\section*{Question}

I want to describe the short-range repulsion at the N$\cdots$H contact in a dimer of the process gas ammonia by the overlap of two atomic electron densities, one falling off as $e^{-ar}$ and the other as $e^{-br}$. What is the overlap integral in closed form for $a\neq b$, and how does it go over into the result for $a=b$? Does the repulsion decay with the smaller exponent or with the mean $(a+b)/2$? And does the exchange integral of the corresponding orbitals decay any differently?

\section*{Answer}

The repulsion decays with the smaller exponent, and so does the exchange integral. The mean exponent describes the overlap while $|a-b|R$ is small, $R$ being the distance between the nuclei. Here is the derivation.

\subsection*{1. Premises}

Two sites A and B lie a distance $R>0$ apart, and $r_A$, $r_B$ are the distances of a point from them. Each site carries a spherical electron number density that does not change with $R$:
\begin{equation}
\rho_A=n_A\frac{a^3}{8\pi}e^{-ar_A},\qquad
\rho_B=n_B\frac{b^3}{8\pi}e^{-br_B},\qquad a,b>0 .
\end{equation}
Since $\int e^{-ar}\,\mathrm{d}^3r=8\pi/a^3$, the sites hold $n_A$ and $n_B$ electrons. Note that $a$ and $b$ are exponents of densities, twice those of the corresponding orbitals.

The density-overlap model is defined by the postulate
\begin{equation}
E_{\mathrm{rep}}=K\,\Omega,\qquad \Omega=\int\rho_A\rho_B\,\mathrm{d}^3r ,
\end{equation}
where $K>0$ is a parameter, independent of $R$, with the dimension of energy times volume. The energies below hold under these premises. Taking out the normalisation gives
\begin{equation}\label{eq:def}
\Omega=n_An_B\frac{a^3b^3}{64\pi^2}\,I,\qquad
I(a,b,R)=\int e^{-ar_A-br_B}\,\mathrm{d}^3r ,
\end{equation}
so the task is to find $I$.

\subsection*{2. Coordinates that separate the integral}

In polar coordinates about A, with the axis pointing to B, the azimuthal integration leaves the volume element $2\pi r_A^2\sin\theta\,\mathrm{d}\theta\,\mathrm{d}r_A$. The law of cosines, $r_B^2=r_A^2+R^2-2r_AR\cos\theta$, gives $r_B\,\mathrm{d}r_B=r_AR\sin\theta\,\mathrm{d}\theta$ at fixed $r_A$. The element is therefore $(2\pi/R)\,r_Ar_B\,\mathrm{d}r_A\,\mathrm{d}r_B$.

Now introduce the prolate spheroidal coordinates
\begin{equation}
\xi=\frac{r_A+r_B}{R},\qquad \eta=\frac{r_A-r_B}{R}.
\end{equation}
The triangle inequalities confine them to $\xi\ge1$ and $-1\le\eta\le1$. We have $r_Ar_B=R^2(\xi^2-\eta^2)/4$, and the Jacobian has the magnitude $R^2/2$, so the element becomes $(\pi R^3/4)(\xi^2-\eta^2)\,\mathrm{d}\xi\,\mathrm{d}\eta$. With the abbreviations
\begin{equation}
s=\frac{a+b}{2},\qquad \delta=\frac{a-b}{2},\qquad p=sR,\qquad q=\delta R ,
\end{equation}
the exponent is $ar_A+br_B=p\xi+q\eta$, and
\begin{equation}
I=\frac{\pi R^3}{4}\int_{-1}^{1}\mathrm{d}\eta\,e^{-q\eta}\int_1^\infty\mathrm{d}\xi\,(\xi^2-\eta^2)\,e^{-p\xi}.
\end{equation}

\subsection*{3. The two integrations}

Because $p>0$, the inner integral converges. Two integrations by parts give
\begin{equation}
\int_1^\infty(\xi^2-\eta^2)e^{-p\xi}\,\mathrm{d}\xi
=e^{-p}\left[\frac{1-\eta^2}{p}+\frac{2(1+p)}{p^3}\right].
\end{equation}
Two integrals over $\eta$ remain. The first is elementary, and the second follows from it because a factor $\eta^2$ is produced by differentiating twice with respect to $q$:
\begin{align}
\int_{-1}^1e^{-q\eta}\,\mathrm{d}\eta&=2f(q), & f(q)&=\frac{\sinh q}{q},\\
\int_{-1}^1(1-\eta^2)e^{-q\eta}\,\mathrm{d}\eta&=\frac43\,g(q), & g(q)&=\frac{3(q\cosh q-\sinh q)}{q^3}.
\end{align}
Collecting the factors and using $R^3/p^3=1/s^3$, we obtain
\begin{equation}\label{eq:compact}
I=\frac{\pi}{s^3}\,e^{-p}\left[(1+p)f(q)+\frac{p^2}{3}\,g(q)\right].
\end{equation}
Both $f$ and $g$ are even, so $I$ is symmetric under the interchange of $a$ and $b$.

\subsection*{4. Unequal exponents}

For $a\ne b$, write the hyperbolic functions as exponentials and use $e^{-p+q}=e^{-bR}$ and $e^{-p-q}=e^{-aR}$. The coefficient of $e^{-bR}$ in \eqref{eq:compact} is
\begin{equation}
\frac{\pi}{s^3}\left[\frac{1+sR}{2\delta R}+\frac{s^2(\delta R-1)}{2\delta^3R}\right]
=\frac{\pi(s+\delta)}{2s^2\delta^2}-\frac{\pi(s^2-\delta^2)}{2s^3\delta^3R}.
\end{equation}
The coefficient of $e^{-aR}$ follows on replacing $\delta$ by $-\delta$. Put $D=a^2-b^2=4s\delta$ and note that $s+\delta=a$, $s-\delta=b$ and $s^2-\delta^2=ab$. Then
\begin{equation}\label{eq:closed}
I=\frac{8\pi\left(a\,e^{-bR}+b\,e^{-aR}\right)}{D^2}
-\frac{32\pi ab\left(e^{-bR}-e^{-aR}\right)}{R\,D^3},
\end{equation}
and with \eqref{eq:def} the repulsion energy is
\begin{equation}\label{eq:energy}
\boxed{E_{\mathrm{rep}}=K n_An_B\frac{a^3b^3}{8\pi D^2}
\left[a\,e^{-bR}+b\,e^{-aR}-\frac{4ab}{RD}\left(e^{-bR}-e^{-aR}\right)\right]}
\end{equation}

\subsection*{5. Equal and nearly equal exponents}

Each term of \eqref{eq:closed} diverges as $b\to a$, so we take the limit in the equivalent form \eqref{eq:compact}. The power series of $\sinh q$ and $\cosh q$ give
\begin{align}
f(q)&=\sum_{n=0}^\infty\frac{q^{2n}}{(2n+1)!}=1+\frac{q^2}{6}+\dots,\\
g(q)&=\sum_{n=0}^\infty\frac{3}{2n+3}\,\frac{q^{2n}}{(2n+1)!}=1+\frac{q^2}{10}+\dots
\end{align}
Both functions equal 1 at $q=0$. For $b=a$ the integral is therefore
\begin{equation}\label{eq:equal}
I_{\mathrm{eq}}(a,R)=\frac{\pi}{a^3}\left(1+aR+\frac{a^2R^2}{3}\right)e^{-aR}.
\end{equation}
The same series show that $I\to8\pi/(a+b)^3$ as $R\to0$, which is the integral of $e^{-(a+b)r}$ about a single centre.

Comparing the series term by term gives $1\le g\le f$. By \eqref{eq:compact}, the ratio $I/I_{\mathrm{eq}}(s,R)$ is a mean of $f$ and $g$ with the positive weights $1+p$ and $p^2/3$. Hence
\begin{equation}\label{eq:mean}
1\le g(q)\le\frac{I(a,b,R)}{I_{\mathrm{eq}}(s,R)}\le f(q).
\end{equation}
The equal-exponent formula, evaluated at the mean exponent, is thus a lower bound on $I$. The ratio exceeds 1 by at most $f-1=(a-b)^2R^2/24+\dots$, so the mean exponent describes the overlap when $|a-b|R\ll1$.

\subsection*{6. Decay at large separation}

Label the sites so that $a>b$, and take the slower exponential out of \eqref{eq:closed}:
\begin{equation}\label{eq:large}
I=\frac{8\pi a}{D^2}\,e^{-bR}\left[1-\frac{4b}{DR}
+\frac ba\left(1+\frac{4a}{DR}\right)e^{-(a-b)R}\right].
\end{equation}
The bracket tends to 1 as $R\to\infty$. The repulsion therefore decays with $b=\min(a,b)$, and it approaches a pure exponential when both $R\gg4b/D$ and $(a-b)R\gg1$.

The integrand shows where this exponent comes from. On the axis between the nuclei, at a distance $z$ from A, it equals $e^{-bR}e^{-(a-b)z}$. Its value at the midpoint is $e^{-sR}$, but its maximum, $e^{-bR}$, lies at the nucleus of the more compact density, which samples the tail of the more diffuse one.

At finite $R$, define the local decay constant $\kappa=-\partial\ln I/\partial R$, so that the force pushing the sites apart is $\kappa E_{\mathrm{rep}}$. Differentiating \eqref{eq:closed} gives
\begin{equation}\label{eq:kappa}
\kappa=\frac{8\pi ab}{D^2I}\left[e^{-bR}+e^{-aR}
-\frac{4\left[(1+bR)e^{-bR}-(1+aR)e^{-aR}\right]}{R^2D}\right],
\end{equation}
which tends to $b$ at large $R$. It cannot exceed $b$ at any distance. If B is moved outward by $h>0$, each $r_B$ grows by at most $h$, so $I(R+h)\ge e^{-bh}I(R)$. Taking logarithms, dividing by $h$ and letting $h\to0$ yields
\begin{equation}\label{eq:slope}
\kappa\le\min(a,b).
\end{equation}
For unequal exponents the logarithmic slope thus stays below $(a+b)/2$ at every separation.

\subsection*{7. Comparison with exchange}

Take the normalised orbitals $\phi_A=\sqrt{\rho_A/n_A}$ and $\phi_B=\sqrt{\rho_B/n_B}$, still with $a>b$. Their product is
\begin{equation}
\tau=\phi_A\phi_B=C\,e^{-ar_A/2-br_B/2},\qquad C=\frac{(ab)^{3/2}}{8\pi}.
\end{equation}
Interchanging the two electrons in $\phi_A(1)\phi_B(2)$ gives $\phi_B(1)\phi_A(2)$. The overlap of these two states is $S^2$, and the matrix element of $1/r_{12}$ between them is the exchange integral $X$:
\begin{equation}
S=\int\tau\,\mathrm{d}^3r,\qquad
X=\iint\frac{\tau(\mathbf r_1)\,\tau(\mathbf r_2)}{r_{12}}\,\mathrm{d}^3r_1\,\mathrm{d}^3r_2 .
\end{equation}
Here $r_{12}$ is the distance between the electrons, and the constant factor of Coulomb's law is left out of $X$.

The orbital overlap is the integral already solved, with halved exponents: $S=C\,I(a/2,b/2,R)$. By \eqref{eq:large} it approaches $C\,(64\pi a/D^2)\,e^{-bR/2}$, and so
\begin{equation}
\lim_{R\to\infty}\frac{n_An_B\,S^2}{\Omega}=\frac{512\pi a}{D^2}.
\end{equation}
The squared orbital overlap becomes proportional to the density overlap.

To find the decay of $X$, use the triangle inequality $R-r_A\le r_B\le R+r_A$, which encloses $\tau$ between two spherical functions centred on A:
\begin{equation}
C\,e^{-bR/2}e^{-sr_A}\le\tau\le C\,e^{-bR/2}e^{-\delta r_A}.
\end{equation}
For a spherical function $e^{-cr}$ with $c>0$, Newton's shell theorem replaces $1/r_{12}$ by the reciprocal of the larger radius. Counting both orderings of the radii,
\begin{equation}
\iint\frac{e^{-cr_1}e^{-cr_2}}{r_{12}}\,\mathrm{d}^3r_1\,\mathrm{d}^3r_2
=32\pi^2\int_0^\infty r\,e^{-cr}\int_0^r u^2e^{-cu}\,\mathrm{d}u\,\mathrm{d}r
=\frac{20\pi^2}{c^5}.
\end{equation}
Since $1/r_{12}$ and the bounding functions are positive, the bounds on $\tau$ carry over to $X$:
\begin{equation}
\frac{5a^3b^3}{16\,s^5}\,e^{-bR}\le X\le\frac{5a^3b^3}{16\,\delta^5}\,e^{-bR}.
\end{equation}
Both prefactors are independent of $R$. Thus $\Omega$, $S^2$ and $X$ all decay with the same exponent, $\min(a,b)$.

\subsection*{8. A model N$\cdots$H contact}

Represent the contact in the ammonia dimer by one pair of sites, A for the hydrogen of one molecule and B for the nitrogen of the other. All the parameters are assumed, so the results belong to this two-site model. For hydrogen take $n_A$ = 1 and $a$ = 50 nm$^{-1}$, and for nitrogen $n_B$ = 5 and $b$ = 40 nm$^{-1}$. Take the separation $R$ = 0.23 nm and the strength $K$ = 25 meV\,nm$^3$.

The two terms of \eqref{eq:closed} are 169.3 pm$^3$ and 109.0 pm$^3$, and their difference is $I$ = 60.3 pm$^3$. Equation \eqref{eq:def} turns this into $\Omega$ = 3.82 nm$^{-3}$. The repulsion energy \eqref{eq:energy} is then $E_{\mathrm{rep}}$ = 95.5 meV, or 9.21 kJ/mol.

At this contact $q$ = 1.15. The mean-exponent form \eqref{eq:equal} gives $I_{\mathrm{eq}}(s,R)$ = 51.9 pm$^3$. The full integral is larger by a factor of 1.16, which lies between the bounds $g$ = 1.14 and $f$ = 1.24 of \eqref{eq:mean}. The pure exponential in front of the bracket in \eqref{eq:large} overestimates $I$ by a factor of 2.60, because $4b/(DR)$ is still 0.773.

Finally, \eqref{eq:kappa} gives $\kappa$ = 36.2 nm$^{-1}$. As \eqref{eq:slope} requires, this is below the smaller exponent, 40 nm$^{-1}$, and hence below the mean, 45 nm$^{-1}$. The repulsive force between the two sites is $\kappa E_{\mathrm{rep}}$ = 3.46 eV/nm.

Which exponent does the repulsion follow as the two sites are pulled apart? The plot shows $\kappa$ against $R$ at fixed $a$ = 50 nm$^{-1}$ and $b$ = 40 nm$^{-1}$, together with the local decay constant of the mean-exponent form $I_{\mathrm{eq}}(s,R)$. The two curves nearly coincide at short distances, but the full result levels off just below $b$, whereas the mean-exponent form crosses $b$ and rises towards $s$ = 45 nm$^{-1}$.

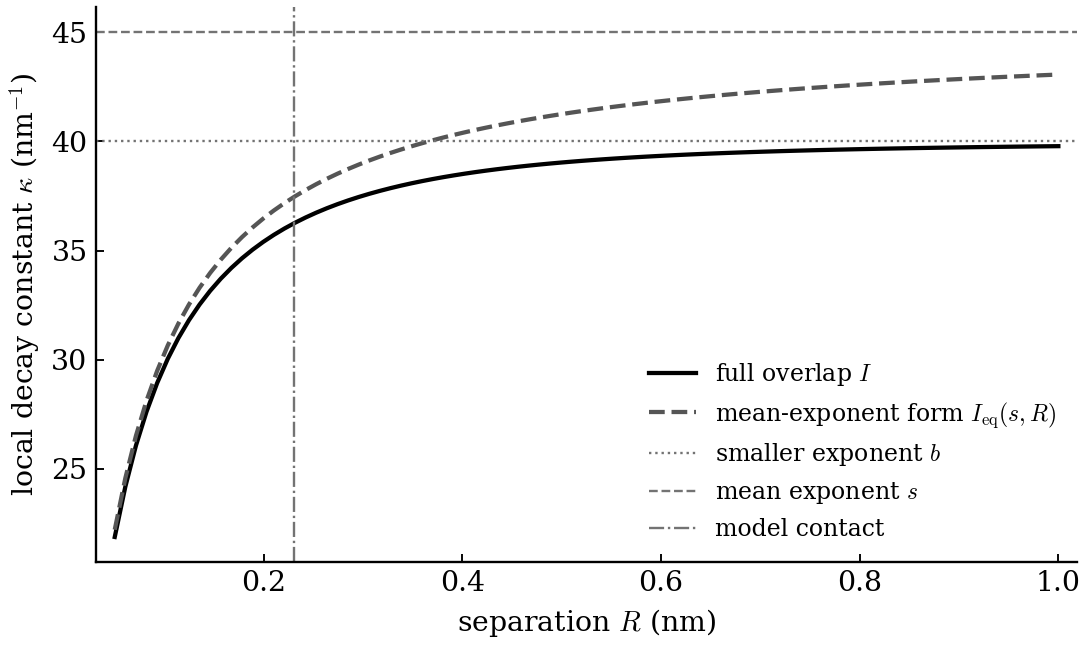

